Appendix A. The Lieb–Schultz–Mattis constraint for Hubbard chains and Mott insulators

Consider a translation-invariant chain whose short-range hopping conserves spin and is the same for both spins, and whose other terms conserve the number of electrons of each spin in every unit cell. At a fixed, non-integer number of electrons of one spin per cell, such a chain cannot have a single ground state with a gap above it that survives the limit of infinite length. The proof applies a slow twist to the ground state. The twist shifts the crystal momentum by an amount fixed by the filling, and it raises the mean energy by an amount bounded by a constant over the length.

A.1 Premises and conventions

Take a ring of L unit cells, x = 1, …, L, with m orbitals α = 1, …, m in each cell. The cell length is the unit of length, and ħ = 1. The operator c†(x,α,σ) creates an electron of spin σ = ↑ or ↓, and the boundary condition is periodic, c(x+L,α,σ) = c(x,α,σ). The cell occupations, particle numbers and fillings per cell are

n_xσ = Σ_α c†(x,α,σ) c(x,α,σ),   N_σ = Σ_x n_xσ,   ν_σ = N_σ/L.

The translation T is the unitary operator that leaves the vacuum unchanged and obeys T c(x,α,σ) T† = c(x+1,α,σ). A state has crystal momentum k, defined modulo 2π, if Tψ = e^(−ik) ψ.

The Hamiltonian is

H = Σ_σ Σ_r (A_rσ + A_rσ†) + W,   (A1)

A_rσ = −Σ_x Σ_αβ t_r(α,β) c†(x+r,α,σ) c(x,β,σ),   (A2)

where r = 1, …, R, so that A_rσ moves one electron of spin σ forward by r cells. There are three premises.

(P1) The range R and the amplitudes t_r(α,β), which may be complex, are independent of x, σ and L, and L > 2R.

(P2) W is Hermitian and commutes with every n_xσ.

(P3) W commutes with T.

Premise (P2) admits site energies, hopping inside a cell, a Zeeman term along z, and density–density interactions of any strength and range. The Hubbard chain is the case m = R = 1 with a real amplitude t and W = U Σ_x n_x↑ n_x↓.

By these premises H, T, N↑ and N↓ commute with one another. Fix a sector, that is, the values of N↑ and N↓, and write its energy levels as E_0 ≤ E_1 ≤ E_2 ≤ …, counted with multiplicity. Since T commutes with H, a normalised ground state ψ_0 of the sector can be chosen with a definite momentum k_0. Brackets ⟨…⟩ without further labels denote expectation values in ψ_0.

A.2 The twist

Choose one spin direction σ and define

V = exp(iθX),   X = Σ_x x n_xσ,   θ = 2π/L,   (A3)

with the sum running from 1 to L. The operator X is Hermitian, so V is unitary. It commutes with N↑ and N↓, so V maps each sector onto itself.

Creating an electron of spin σ in cell x raises X by x. Hence

V† c†(x,α,σ) V = e^(−iθx) c†(x,α,σ),   V† c(x,α,σ) V = e^(iθx) c(x,α,σ),   (A4)

while the operators of the opposite spin are unchanged. Because e^(iθL) = 1, the phases in (A4) have the same period as the operators. Equation (A4) therefore holds also when x + r exceeds L, and the bonds that close the ring transform like all others. This fixes the choice of θ in (A3) as the smallest positive angle with that property.

A.3 Momentum of the twisted state

Translation replaces n_xσ by n_(x+1)σ, and cell L + 1 is cell 1. Relabelling the sum gives

T X T† = Σ_x x n_(x+1)σ = X − N_σ + L n_1σ.

The three operators on the right commute. The last has eigenvalues that are integer multiples of L, so exp(iθL n_1σ) = 1. Exponentiating within the sector,

T V T† = exp(−iθN_σ) V = exp(−2πiν_σ) V.   (A5)

For any integer j define the normalised state ψ_j = V^j ψ_0. Applying (A5) j times, or its inverse for negative j, gives

T ψ_j = exp[−i(k_0 + 2πjν_σ)] ψ_j.   (A6)

Each application of V thus adds 2πν_σ to the momentum. Eigenvectors of a unitary operator with different eigenvalues are orthogonal, so

⟨ψ_j|ψ_l⟩ = 0 whenever (j − l)ν_σ is not an integer.   (A7)

In particular, ψ_1 and ψ_−1 are orthogonal to ψ_0 if ν_σ is not an integer.

A.4 Energy of the twisted state

By (P2), W commutes with V, and so does the hopping of the opposite spin. Each term of A_rσ creates an electron in cell x + r and removes one from cell x. By (A4) it acquires the phase e^(−iθ(x+r)) e^(iθx) = e^(−irθ), which is independent of x. Therefore

V^(−j) A_rσ V^j = e^(−ijrθ) A_rσ.   (A8)

Introduce the Hermitian operators

K_r = A_rσ + A_rσ†,   I_r = i(A_rσ† − A_rσ).

Here K_r is the kinetic energy of spin σ on the bonds of range r, and I_r is proportional to the particle current on those bonds. Inserting (A8) and its adjoint in (A1), and splitting the phases into cosines and sines, gives the operator identity

V^(−j) H V^j − H = Σ_r [(cos jrθ − 1) K_r + (sin jrθ) I_r].   (A9)

The excess energy of ψ_j is consequently

δ_j = ⟨ψ_j|H|ψ_j⟩ − E_0 = Σ_r [(cos jrθ − 1)⟨K_r⟩ + (sin jrθ)⟨I_r⟩].   (A10)

The current term is odd in j and cancels in the average over the two senses of the twist:

B_j = (δ_j + δ_−j)/2 = −Σ_r (1 − cos jrθ)⟨K_r⟩.   (A11)

Both ψ_j and ψ_−j lie in the sector whose lowest level is E_0, so δ_j ≥ 0 and δ_−j ≥ 0 by the variational principle. Of two non-negative numbers, the smaller is at most their mean and the larger at most twice their mean:

min(δ_j, δ_−j) ≤ B_j,   max(δ_j, δ_−j) ≤ 2B_j.   (A12)

It remains to bound B_j. The operator K_r is a sum of terms −(t c_1† c_2 + t* c_2† c_1), where 1 and 2 label two different orbitals and t is one of the amplitudes. Such a term annihilates the states in which the two orbitals are both empty or both filled, and it has eigenvalues ±|t| on the states with one electron in the pair. Its norm is |t|. The triangle inequality then gives

|⟨K_r⟩| ≤ L τ_r,   τ_r = Σ_αβ |t_r(α,β)|.

Combining this with 1 − cos y ≤ y²/2 and θ = 2π/L,

B_j ≤ Σ_r (jrθ)² L τ_r/2 = 2π² j² D/L,   D = Σ_r r² τ_r.   (A13)

The constant D depends on the hopping amplitudes and is independent of L, of the filling and of the interaction W.

If the amplitudes are real and ψ_0 has real components in the occupation-number basis, I_r is an imaginary antisymmetric matrix and ⟨I_r⟩ = 0. Then δ_j = δ_−j = B_j. A real ψ_0 can be chosen whenever H is real and E_0 is non-degenerate, because the complex conjugate of ψ_0 is then a ground state too and must be proportional to ψ_0.

For the Hubbard chain the sum (A11) has one term. Since B_1 ≥ 0, the kinetic energy ⟨K_1⟩ of spin σ cannot be positive, and

B_1 = [1 − cos(2π/L)] |⟨K_1⟩| ≤ 2π²|t|/L.   (A14)

A.5 The constraint

Let ν_σ be non-integer for at least one spin direction, and twist that one. On the subspace of the sector orthogonal to ψ_0 the lowest eigenvalue of H is E_1. By (A7) both ψ_1 and ψ_−1 lie in that subspace, so E_1 − E_0 ≤ min(δ_1, δ_−1). With (A12) and (A13),

E_1 − E_0 ≤ B_1 ≤ 2π² D/L.   (A15)

This is the Lieb–Schultz–Mattis bound for the class (P1)–(P3).

The denominator of the filling gives a count of the low levels. Write ν_σ = p/q with p and q coprime and q ≥ 2, and take the q integers j with −q/2 < j ≤ q/2. The products jp are all different modulo q, so by (A6) the states ψ_j have q different momenta. Each momentum subspace is invariant under H and therefore contains an eigenstate whose energy is at most the mean energy E_0 + δ_j of ψ_j. By (A12) and (A13), δ_j ≤ 4π²j²D/L, and j² ≤ q²/4. There are thus q mutually orthogonal eigenstates, with momenta k_0 + 2πl/q for l = 0, …, q − 1, and

E_(q−1) − E_0 ≤ π² q² D/L.   (A16)

Now let L grow through multiples of q at fixed ν_σ. Call the chain gapped if there are an integer g and an energy Δ > 0, both independent of L, such that E_g − E_0 ≥ Δ for all sufficiently large L. The smallest such g is its ground-state degeneracy. Call the chain gapless if no such pair exists.

If g ≤ q − 1, then E_g − E_0 ≤ E_(q−1) − E_0, which tends to zero by (A16) and cannot stay above Δ. Hence:

A chain obeying (P1)–(P3) with ν_σ = p/q in lowest terms is either gapless or has a ground-state degeneracy of at least q. A gapped chain with g = 1 requires both ν↑ and ν↓ to be integers.

A.6 Odd filling and Mott insulators

Fix the total number N = N↑ + N↓ = νL, with ν an odd integer, and count the levels of all sectors with this N together. Add one premise.

(P4) W is invariant under the interchange of ↑ and ↓.

The hopping is spin independent, so H then has this symmetry too. Take a ground state with definite N↑ and N↓. There are two cases.

If N↑ ≠ N↓, interchanging the spins gives a state of the same energy in a different sector. The two are orthogonal, so E_1 = E_0.

If N↑ = N↓, then ν↑ = ν↓ = ν/2 is half an odd integer. Thus q = 2, and (A15) supplies a second eigenstate within 2π²D/L of the ground state. By (A6) it can be chosen with momentum k_0 + π.

In both cases E_1 − E_0 ≤ 2π²D/L. Define a featureless insulator as a chain that is gapped with g = 1 at fixed N. Under (P1)–(P4) there is no featureless insulator at odd filling, whatever the interaction strength.

This statement concerns neutral excitations, since neither the twist nor the interchange of spins alters N. Let E(N) be the lowest energy with N electrons, and call a chain at odd filling a Mott insulator if its charge gap E(N+1) + E(N−1) − 2E(N) stays above a positive constant as L → ∞. The bound (A15) does not involve E(N ± 1). Twisting both spin directions together shifts the momentum by 2πν, a multiple of 2π, so (A7) yields no orthogonal state from that operation. The constraint comes from the twist of one spin direction: a Mott insulator obeying (P1)–(P4) has either gapless neutral excitations or at least two ground states.

Two examples without interaction show that the conditions on filling and spin symmetry are needed.

First take a chain whose hopping amplitudes alternate between two different positive values t_a and t_b. Its unit cell has m = 2 sites, and its two bands have energies ±ε(k), with

ε(k)² = |t_a + t_b e^(ik)|² = (t_a − t_b)² + 4 t_a t_b cos²(k/2).

One electron per site means ν↑ = ν↓ = 1 per cell. The lower band is full, the ground state is non-degenerate, and every excitation costs at least 2|t_a − t_b|. The filling in the constraint must therefore be counted per unit cell of the Hamiltonian.

Next take the Hubbard chain at U = 0 and ν = 1, with a Zeeman splitting Z > 4|t| that favours ↑ and violates (P4). The bands are −2t cos k − Z/2 for ↑ and −2t cos k + Z/2 for ↓. The ground state has ν↑ = 1 and ν↓ = 0, it is non-degenerate, and every excitation costs at least Z − 4|t|. The total filling is odd, but both ν_σ are integers, in agreement with Section A.5.

A.7 The strong-coupling limit

Take m = 1, real amplitudes t_r, the interaction W = U Σ_x n_x↑ n_x↓ with U > 0, and N = L. Without hopping, the lowest level has zero energy and consists of the 2^L states with one electron on each site. Each site then carries a spin 1/2, denoted S_x.

One hop leads out of this manifold to a state of energy U, with one empty and one doubly occupied site. A second hop that returns to the manifold must join the same two sites. On a pair of sites at distance r, the hopping annihilates the three triplet states and takes the singlet to a normalised doubly occupied state with an amplitude of modulus 2|t_r|. Second-order degenerate perturbation theory therefore lowers the singlet by 4t_r²/U. The projector on the singlet is 1/4 − S_x·S_(x+r), so the effective Hamiltonian is

H_s = Σ_r J_r Σ_x (S_x·S_(x+r) − 1/4),   J_r = 4t_r²/U.   (A17)

Let U → ∞ at fixed L and fixed J_r, so that t_r grows as U^(1/2). A term of order n in the hopping scales as U^(n/2)/U^(n−1) = U^(1−n/2), which vanishes for n ≥ 3. In this limit H_s gives the lowest 2^L levels.

The twist argument applies directly to H_s. With one electron per site, n_x↑ = S^z_x + 1/2. Up to a constant phase, which we drop, the twist of the ↑ electrons is

V = exp(iθ Σ_x x S^z_x).   (A18)

From here on T denotes the cyclic shift of the spins. It differs from the electronic translation by the constant sign (−1)^(L−1), which arises from moving one creation operator past the other L − 1 and leaves momentum differences unchanged.

The role of A_rσ is taken by (J_r/2) Σ_x S⁺_(x+r) S⁻_x, which moves an up spin forward by r sites and obeys (A8). The terms in S^z S^z and the constants play the role of W. Thus

K_r = (J_r/2) Σ_x (S⁺_(x+r) S⁻_x + S⁻_(x+r) S⁺_x).   (A19)

Each bond term has norm J_r/2, so (A9)–(A13), (A15) and (A16) hold with τ_r = J_r/2. For even L and total S^z = 0 the filling is ν↑ = 1/2, and V shifts the momentum by π.

A.8 A dimerised chain with two ground states

As a model of a dimerised Mott insulator, take (A17) on a ring of even length L ≥ 6, with R = 2 and the assumed ratio t_2² = t_1²/2. Then J_1 = J and J_2 = J/2, which defines the Majumdar–Ghosh chain. Its constant is D = J/2 + 4(J/4) = 3J/2, and (A15) reads

E_1 − E_0 ≤ B_1 ≤ 3π² J/L.   (A20)

Ground states. Write C_r = Σ_x S_x·S_(x+r), so that H_s = J(C_1 + C_2/2) − 3JL/8. Let Π_x project on total spin 3/2 of the sites x − 1, x and x + 1. The square of their total spin is 3/4 + 3Π_x. Expanding the square and summing over x gives

3L/4 + 3 Σ_x Π_x = 9L/4 + 4C_1 + 2C_2,

and hence

H_s = (3J/4) Σ_x Π_x − 3JL/4.   (A21)

Denote the singlet of sites x and y by [x,y] = (↑_x ↓_y − ↓_x ↑_y)/√2, and define the two dimer states

|a⟩ = [1,2][3,4]…[L−1,L],   |b⟩ = T|a⟩ = [2,3][4,5]…[L,1].

In either state any three consecutive sites contain a singlet pair and so have total spin 1/2. Every Π_x annihilates both states. Since projectors are non-negative, both are ground states, with E_0 = −3JL/4. By the Affleck–Kennedy–Lieb–Tasaki theorem for the Majumdar–Ghosh chain with J > 0, an even ring has no further ground states, and the gap above these two stays finite as L → ∞. The model is therefore gapped with g = q = 2.

The dimerisation O = (1/L) Σ_x (−1)^x S_x·S_(x+1) changes sign under T. A singlet bond has S_x·S_(x+1) = −3/4, and spins in different singlets are uncorrelated. The mean of O is thus +3/8 in |a⟩ and −3/8 in |b⟩. Each dimer state has period two, whereas H_s has period one.

A spin configuration occurs in both dimer states if its spins are antiparallel on every nearest-neighbour bond. This leaves the two Néel configurations, each of which contributes (−1/2)^(L/2) to the overlap:

s = ⟨a|b⟩ = (−1)^(L/2) 2^(1−L/2).   (A22)

Since T|b⟩ = |a⟩, the normalised ground states of momentum 0 and π are, respectively,

|±⟩ = (|a⟩ ± |b⟩)/√(2(1 ± s)).   (A23)

Cost of the twist. In either dimer state C_1 has the mean −3L/8 and C_2 the mean zero. Every nearest-neighbour bond is a singlet in one of the two states, so ⟨a|C_1|b⟩ = −3Ls/4. By (A21), |b⟩ is an eigenstate of C_1 + C_2/2 with eigenvalue −3L/8, and it follows that ⟨a|C_2|b⟩ = 3Ls/4.

Both states are total singlets. By rotational invariance the transverse part (A19) then has the matrix elements of (2/3)J_r C_r between them. In the states (A23),

⟨K_1⟩ = −(JL/4)(1 ± 2s)/(1 ± s),   ⟨K_2⟩ = ±(JL/4) s/(1 ± s).

The states |±⟩ are real, so the current term vanishes and the excess energy of V|±⟩ equals B_1, which we call B_±. Insert these means in (A11) and use 1 − cos 2θ = 2(1 − cos θ)(1 + cos θ):

B_± = (JL/4)(1 − cos θ)(1 ∓ 2s cos θ)/(1 ± s).   (A24)

As L → ∞, s vanishes and L B_± → π²J/2, which is one sixth of the coefficient in (A20).

Destination of the twist. In a singlet [x,x+1] with x < L, the operator (A18) multiplies the two components by e^(−iθ/2) and e^(iθ/2), so its mean is cos(θ/2). In the singlet [L,1] both phases carry the extra factor e^(±iθL/2) = −1. That singlet occurs in |b⟩ and not in |a⟩, so

⟨a|V|a⟩ = z,   ⟨b|V|b⟩ = −z,   z = [cos(π/L)]^(L/2).

The two Néel configurations have Σ_x x S^z_x = ∓L/4 and acquire the phases ∓i. Their contributions cancel, giving ⟨a|V|b⟩ = ⟨b|V|a⟩ = 0. It follows that ⟨+|V|+⟩ = ⟨−|V|−⟩ = 0, as (A7) requires. The weight of the other ground state in the twisted state is

w = |⟨−|V|+⟩|² = |⟨+|V|−⟩|² = [cos(π/L)]^L/(1 − s²).   (A25)

Since L² ln cos(π/L) → −π²/2, the weight w tends to 1. On a long ring the twist turns each of the two ground states into the other.

A.9 Numerical illustration

Take the model of Section A.8 with an assumed exchange energy J = 10 meV; the numbers below are properties of this model. The table lists the twist energies (A24), the bound (A20) and the weight (A25) for four ring lengths.

L | B_+ (meV) | B_− (meV) | 3π²J/L (meV) | w
6 | 12.5 | 4.50 | 49.3 | 0.450
12 | 3.69 | 4.37 | 24.7 | 0.660
40 | 1.23 | 1.23 | 7.40 | 0.884
200 | 0.247 | 0.247 | 1.48 | 0.976

Both twist energies lie below the bound at each length. For L = 6, numerical diagonalisation of H_s gives two levels at −45 meV, equal to −3JL/4, and the next level 5 meV above them. The left side of (A20) is thus zero. The twist energies are positive because the remaining weight 1 − w = 0.550 of each twisted state lies in excited states.

For L = 200 that remaining weight has fallen to 0.024, and the product L B_+ is 49.3 meV, against the limit π²J/2 = 49.3 meV. The low-lying state of momentum k_0 + π that the constraint demands is, in this chain, the second combination of the two dimer patterns, and the gap above the pair is compatible with half filling because the ground state is twofold degenerate.

How close does the cost of the twist come to its bound as the ring grows? The figure shows the twist energies (A24) against L at J = 10 meV, with one smooth branch for each sign of ±s and the tabulated values as points; only even L describe a ring, and B_+ and B_− exchange branches from one even length to the next. As the overlap s vanishes, the branches merge into π²J/(2L), which falls as 1/L like the bound (A20) but is only one sixth of it.

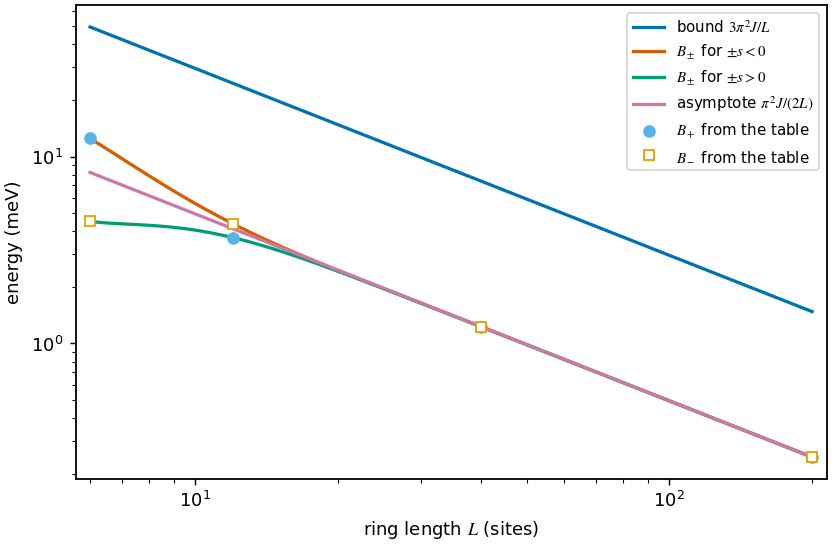

